Heat capacity of a hot semiconductor crystal: predicting the response to a change

THE QUESTION

A model semiconductor crystal with the diamond structure is held at fixed volume and at 1500 K. One quantity is then changed: the temperature, the atomic mass, the cubic anharmonicity, the quartic anharmonicity or the stiffness. Does the lattice heat capacity C_V rise or fall, and by how much?

Cover each answer until you have committed yourself to a sign.

THE RESULT YOU NEED

Let ω_i be the frequencies of the 3N harmonic modes, all nonzero, and let k be Boltzmann's constant. Write A_i = a_i + a_i† for the dimensionless displacement of mode i. The anharmonic energy is

H3 = Σ V_ijk A_i A_j A_k,  H4 = Σ V_ijkl A_i A_j A_k A_l,

with real coefficients, symmetric in their indices, and sums over all indices. Keep H4 to first order and H3 to second order. Assume also that the cubic term produces no mean displacement: Σ_i V_iij (2n_i + 1) = 0 for every j, where n_i is the Bose occupation.

With θ_i = ħω_i/kT, pairing the displacements gives

F4 = 3 Σ V_iijj coth(θ_i/2) coth(θ_j/2),

F3 = −(3/kT) Σ V_ijk² ∫₀¹ du Π cosh[θ(½ − u)]/sinh(θ/2),

where the product Π runs over the three modes i, j, k.

Stop: which powers of T can appear?

Reverse the sign of T. F4 contains two odd factors. F3 contains three odd factors and the odd prefactor 1/kT. Both are therefore even in T. For kT > ħω_max their expansions converge, and coth(θ/2) ≈ 1/sinh(θ/2) ≈ 2/θ gives the leading term:

F_anh = A2 T² + A0 + O(T⁻²),

A2 = k² [12 Σ V_iijj/(ħ²ω_iω_j) − 24 Σ V_ijk²/(ħ³ω_iω_jω_k)].

The T² term is the classical average ⟨H4⟩ − ⟨H3²⟩/(2kT) over displacements. The Boltzmann weight of the displacements contains the potential energy but no mass, so A2 is independent of mass at a fixed potential.

Now use C_V = −T ∂²F/∂T². The constant A0 drops out. Adding the harmonic part, and dropping terms of order T⁻³ and beyond, gives

C_V = 3Nk [1 − ħ²⟨ω²⟩/(12k²T²)] − 2 A2 T.

THE MODEL CRYSTAL

Each atom moves independently in a fixed tetrahedral cage, with displacements x, y, z along the cube axes:

U = ½κ(x² + y² + z²) + b xyz + g(x⁴ + y⁴ + z⁴).

The assumed parameters are κ = 6 eV/Å², b = 6 eV/Å³, g = 1 eV/Å⁴ and an atomic mass m = 28 amu. The two sublattices have opposite signs of b, which does not matter because b enters squared. The term xyz has no repeated coordinate, so the no-displacement condition holds.

Here ω² = κ/m, and a displacement is x = √(ħ/2mω) A_x. Inserting this in A2 gives, per atom,

A2/(Nk²) = a = 9g/κ² − b²/(2κ³).

The heat capacity in units of 3Nk is then c = 1 − D − L, with two deficits:

D = ħ²κ/(12mk²T²), the quantum deficit,
L = (2/3) a kT, the anharmonic deficit.

At 1500 K, D is 0.447 percent and L is 1.44 percent. The ratio ħω/kT is 0.232, so the high-temperature condition is met. All changes below are in percent of 3Nk, and each starts from this state.

CHANGE 1: THE TEMPERATURE RISES TO 1800 K

Stop: one deficit shrinks while the other grows. Which wins?

Reasoning: D varies as T⁻² and L as T, so dc/dT = (2D − L)/T. Here L exceeds 2D, so c falls. The slope changes sign where L = 2D, at

T* = [ħ²ω²/(4ak³)]^(1/3) = 1280 K.

Below T* heating raises c; above T* it lowers c.

The heat capacity c = 1 − D − L climbs steeply at low temperature, passes through a broad maximum at T* and then falls slowly. The other two curves keep only one deficit each: 1 − D rises with temperature, while 1 − L falls along a straight line. All three are drawn for the model crystal with κ = 6 eV/Å², b = 6 eV/Å³, g = 1 eV/Å⁴ and m = 28 amu held fixed.

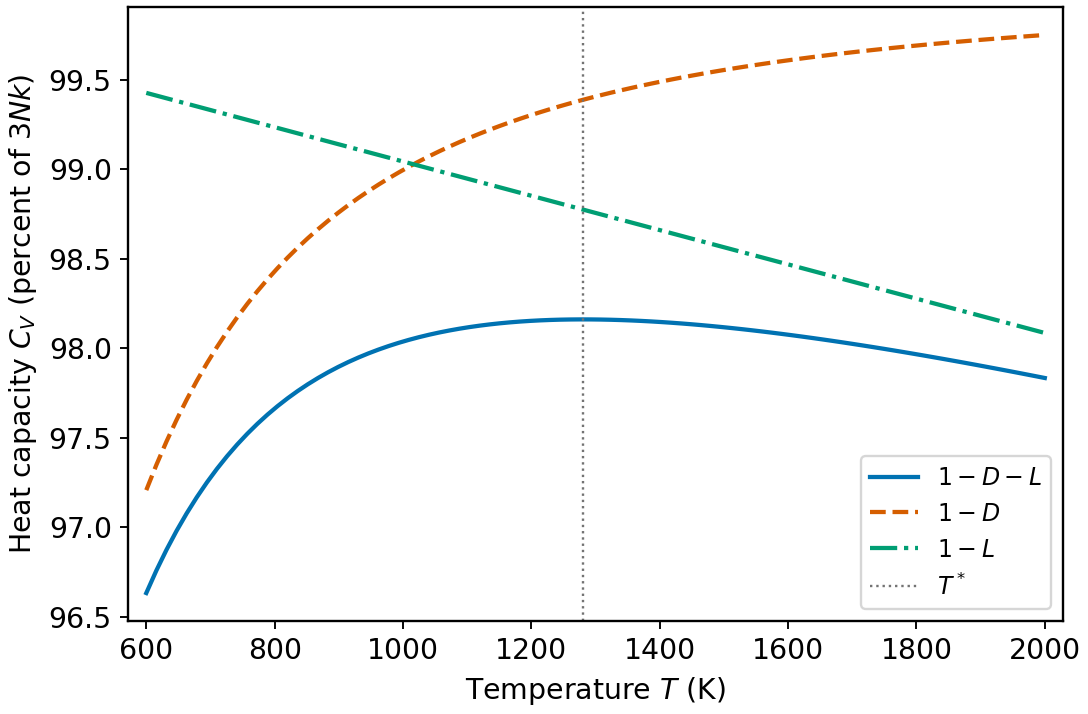

Calculation: the shrinking of D adds 0.137 percent and the growth of L removes 0.287 percent. C_V falls by 0.151 percent.

CHANGE 2: THE ATOMS BECOME TWICE AS HEAVY

The potential stays the same. Stop: what happens to the linear term?

Reasoning: nothing, because A2 contains no mass. The squared frequency halves, so D halves and c rises by D/2.

Calculation: C_V rises by 0.223 percent.

CHANGE 3: THE CUBIC COEFFICIENT b GROWS BY ONE FIFTH

Stop: does stronger anharmonicity have to enlarge the deficit?

Reasoning: no. The cubic term enters a with a minus sign, so a larger b reduces L and raises c. Since b² grows by 11/25, the gain is (11/25) kT b²/(3κ³). Reversing the sign of b would change nothing.

Calculation: C_V rises by 0.316 percent.

CHANGE 4: THE QUARTIC COEFFICIENT g GROWS BY ONE FIFTH

Stop: same direction as before, or opposite?

Reasoning: opposite. A positive g enters a with a plus sign, so L grows. The loss is linear in g and equals 6gkT/(5κ²).

Calculation: C_V falls by 0.431 percent.

CHANGE 5: THE STIFFNESS κ GROWS BY ONE FIFTH

The coefficients b and g stay the same. Stop: a stiffer cage raises the frequency. Does C_V therefore fall?

Reasoning: the frequency is half the story. D grows in proportion to κ, which lowers c. But the displacements shrink, and the anharmonic terms shrink with them. For a small relative change ε of κ, L falls by the fraction pε, with

p = 3 − 18gκ/(18gκ − b²) = 1.50.

The change in c is then ε(pL − D). Since pL exceeds D here, c should rise.

Calculation with the full one-fifth change: D grows by 0.0894 percent of 3Nk, while L falls by 0.356 percent. C_V rises by 0.266 percent.

A LAST PREDICTION: CAN b REVERSE THE LINEAR TERM?

Change 3 suggests raising b until a becomes negative, so that the linear term increases C_V. Stop: is this possible while the cage centre remains the lowest point of U?

Write the coefficient as a = (18gκ − b²)/(2κ³). It changes sign at b² = 18gκ. Now take b > 0 and move along the cube diagonal, x = y = z = −s with s > 0:

U = 3gs² [(s − b/6g)² + (18gκ − b²)/(36g²)].

If b² exceeds 18gκ, U is negative at s = b/6g, below its value of zero at the centre. In this model, therefore, a negative a requires a deeper well away from the site. As long as the centre is the unique lowest point, a is positive and the linear term lowers C_V.